# How hard can a GaP layer be driven before liquid gallium condenses?

Gallium vapour and diphosphorus deposit gallium phosphide by

$$\mathrm{Ga(g)}+\tfrac12\,\mathrm{P_2(g)}\rightarrow \mathrm{GaP(s)} .$$

The affinity $A$ is the drop in Gibbs energy per mole of GaP formed at fixed temperature and fixed vapour composition:

$$A=\mu_{\mathrm{Ga}}^{g}+\tfrac12\mu_{\mathrm{P_2}}^{g}-\mu_{\mathrm{GaP}} .$$

A positive $A$ drives growth and a negative $A$ drives decomposition.

**Conventions.** Both vapours are ideal, so $\mu_i^g=\mu_i^\circ+RT\ln(p_i/p^\circ)$ with partial pressure $p_i$. The chemical potentials of the condensed phases depend on temperature alone. Phosphorus dissolved in the liquid is left out, so the liquid is pure gallium with activity one, and its surface is flat.

Let $K$ be the value of $p_{\mathrm{Ga}}\,p_{\mathrm{P_2}}^{1/2}$ in equilibrium with GaP. It has the dimension of pressure to the power $3/2$.

**Predict:** what does $A$ become in terms of $K$?

At equilibrium $A=0$. Subtracting that condition from the definition removes the standard potentials and $\mu_{\mathrm{GaP}}$:

$$A=RT\ln\frac{p_{\mathrm{Ga}}\,p_{\mathrm{P_2}}^{1/2}}{K}.$$

## The claim

Let $p_{\mathrm{liq}}$ be the P₂ pressure on the gallium-rich liquidus, where GaP, liquid gallium and vapour coexist at the given temperature. As long as the vapour is not supersaturated with respect to liquid gallium,

$$\boxed{A\le \frac{RT}{2}\ln\frac{p_{\mathrm{P_2}}}{p_{\mathrm{liq}}}}$$

Equality holds when the vapour is exactly saturated with gallium. "Metal condenses" here compares the liquid with the vapour; whether the liquid would then turn into GaP is a separate question, answered below.

## Route 1: mass action

**Step 1. Limit the gallium pressure.** Condensation of gallium lowers the Gibbs energy if $\mu_{\mathrm{Ga}}^g>\mu_{\mathrm{Ga}}^l$. Let $p_{\mathrm{sat}}$ be the gallium pressure at which the two potentials are equal. For an ideal vapour,

$$\mu_{\mathrm{Ga}}^g-\mu_{\mathrm{Ga}}^l=RT\ln\frac{p_{\mathrm{Ga}}}{p_{\mathrm{sat}}},$$

so the vapour is free of supersaturation when $p_{\mathrm{Ga}}\le p_{\mathrm{sat}}$.

**Predict:** at fixed P₂ pressure, where in this allowed range is $A$ largest?

**Step 2. Go to the edge.** The derivative is

$$\left(\frac{\partial A}{\partial p_{\mathrm{Ga}}}\right)_{T,\,p_{\mathrm{P_2}}}=\frac{RT}{p_{\mathrm{Ga}}}>0 .$$

The affinity rises throughout the range, so its maximum lies at $p_{\mathrm{Ga}}=p_{\mathrm{sat}}$:

$$A_{\max}=RT\ln\frac{p_{\mathrm{sat}}\,p_{\mathrm{P_2}}^{1/2}}{K}.$$

Two constants, $p_{\mathrm{sat}}$ and $K$, remain to be removed.

**Predict:** which state contains both of them in one equation?

**Step 3. Use the liquidus.** There the vapour is in equilibrium with the liquid, so its gallium pressure is $p_{\mathrm{sat}}$. It is also in equilibrium with GaP, so mass action holds at the P₂ pressure $p_{\mathrm{liq}}$:

$$K=p_{\mathrm{sat}}\,p_{\mathrm{liq}}^{1/2}.$$

**Step 4. Substitute.** The saturation pressure cancels:

$$A_{\max}=RT\ln\frac{p_{\mathrm{P_2}}^{1/2}}{p_{\mathrm{liq}}^{1/2}}=\frac{RT}{2}\ln\frac{p_{\mathrm{P_2}}}{p_{\mathrm{liq}}}.$$

This is the claimed ceiling.

## Route 2: a path through the liquid

This route uses neither $K$ nor a maximisation. Gibbs energy is a function of state, so the change from vapour to solid may be summed along any isothermal path between the same end states. Choose a path that passes through liquid gallium.

**Step 1. Expand the phosphorus.** Take half a mole of P₂ from $p_{\mathrm{P_2}}$ to $p_{\mathrm{liq}}$, kept as P₂ molecules. At constant temperature $d\mu=v\,dp$, with molar volume $v=RT/p$.

**Predict:** what sign has this change if $p_{\mathrm{P_2}}>p_{\mathrm{liq}}$?

$$\Delta G_1=\frac12\int_{p_{\mathrm{P_2}}}^{p_{\mathrm{liq}}}\frac{RT}{p}\,dp=-\frac{RT}{2}\ln\frac{p_{\mathrm{P_2}}}{p_{\mathrm{liq}}}.$$

It is negative, because the gas goes to a lower pressure.

**Step 2. Condense the gallium.** Turn one mole of gallium vapour, at its actual partial pressure, into liquid:

$$\Delta G_2=\mu_{\mathrm{Ga}}^l-\mu_{\mathrm{Ga}}^g .$$

If the vapour is not supersaturated with respect to the liquid, condensation cannot lower the Gibbs energy, so $\Delta G_2\ge0$.

**Step 3. Make the compound.** Combine the liquid with the expanded P₂ to form GaP.

**Predict:** how large is this last change?

The three phases coexist at $p_{\mathrm{liq}}$, so this conversion is reversible there and $\Delta G_3=0$.

**Step 4. Add the path.** The affinity is the negative of the total change:

$$A=-(\Delta G_1+\Delta G_2+\Delta G_3)=\frac{RT}{2}\ln\frac{p_{\mathrm{P_2}}}{p_{\mathrm{liq}}}-\Delta G_2 .$$

Since $\Delta G_2\ge0$, the bound follows. Equality requires $\Delta G_2=0$, which is gallium saturation.

## What each route assumes

| Premise | Route 1 | Route 2 |
|---|---|---|
| P₂ vapour | ideal, through mass action | ideal, through $v=RT/p$ |
| Gallium vapour | ideal, through $K$ and $p_{\mathrm{sat}}$ | the sign of $\Delta G_2$ suffices |
| Liquid | pure gallium, activity one | pure gallium, activity one |
| Condensed phases | potentials independent of pressure | potentials independent of pressure |
| Link to the liquidus | both equilibria combined into $K$ | zero Gibbs energy change in Step 3 |

Route 2 therefore bounds the Gibbs energy drop without an equation of state for gallium vapour. Writing that drop as $RT\ln(p_{\mathrm{Ga}}p_{\mathrm{P_2}}^{1/2}/K)$ brings the ideal gallium vapour back in. Neither route uses a growth rate or a nucleation barrier: the bound marks where condensation becomes thermodynamically favourable.

## Put in numbers

Take a GaP growth model at 1050 K under a P₂ pressure of 200 Pa. The liquidus pressure is assumed to be 5 Pa and the saturation pressure of gallium is assumed to be 0.003 Pa. The results below belong to this model.

**Predict:** which of the two assumed pressures does the ceiling need?

It needs the liquidus pressure alone, because $p_{\mathrm{sat}}$ cancelled. The ceiling is 16.1 kJ/mol, or 167 meV per formula unit.

The gallium saturation pressure sets where on the pressure scale this ceiling lies. Equilibrium with GaP requires a gallium pressure of $K/p_{\mathrm{P_2}}^{1/2}$, here 4.74 × 10⁻⁴ Pa. The gallium pressure may exceed that value by at most the factor

$$\frac{p_{\mathrm{sat}}}{K/p_{\mathrm{P_2}}^{1/2}}=\left(\frac{p_{\mathrm{P_2}}}{p_{\mathrm{liq}}}\right)^{1/2},$$

which is 6.32.

Now set the gallium pressure to 0.4 of its saturation value. Step 2 of the second route gives $\Delta G_2=-RT\ln(p_{\mathrm{Ga}}/p_{\mathrm{sat}})$, or 8.00 kJ/mol. The affinity is then 8.10 kJ/mol: the layer grows while gallium remains unsaturated.

**Predict:** by how much does the ceiling rise if the P₂ pressure is made four times larger?

The factor 4 enters under a square root, so the ceiling rises by $RT\ln2$:

| P₂ pressure (Pa) | Largest gallium pressure relative to equilibrium | Ceiling (kJ/mol) |
|---|---|---|
| 50 | 3.16 | 10.1 |
| 200 | 6.32 | 16.1 |
| 800 | 12.6 | 22.2 |

## Two consequences

**Predict:** what happens to the ceiling at and below the liquidus pressure?

At $p_{\mathrm{P_2}}=p_{\mathrm{liq}}$ it is zero. Below that pressure it is negative, so any vapour that leaves gallium unsaturated also decomposes GaP. Growth without gallium supersaturation thus requires $p_{\mathrm{P_2}}>p_{\mathrm{liq}}$.

P₂ pressure runs along the horizontal axis of the figure, which shows the affinity for saturated gallium vapour and for a gallium pressure of 0.4 times saturation, at 1050 K with $p_{\mathrm{liq}}$ fixed at 5 Pa. The ceiling crosses zero at $p_{\mathrm{liq}}$. The line for unsaturated vapour lies below it by the same amount everywhere, so there growth begins only at 31.2 Pa.

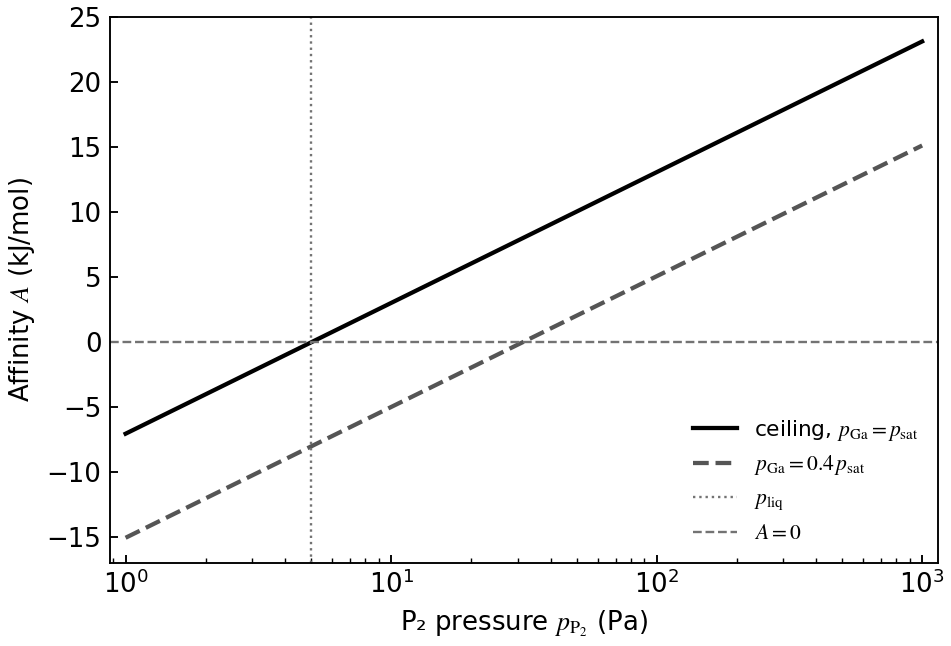

Finally, consider liquid gallium that has already condensed. Its conversion by P₂ into GaP has the affinity

$$\mu_{\mathrm{Ga}}^l+\tfrac12\mu_{\mathrm{P_2}}^g-\mu_{\mathrm{GaP}}=\frac{RT}{2}\ln\frac{p_{\mathrm{P_2}}}{p_{\mathrm{liq}}},$$

because Steps 1 and 3 of the second route describe this conversion. The ceiling on growth from unsaturated vapour is therefore also the driving force for turning condensed gallium into GaP. Above $p_{\mathrm{liq}}$, liquid gallium can be stable against evaporation and still unstable against conversion to the compound.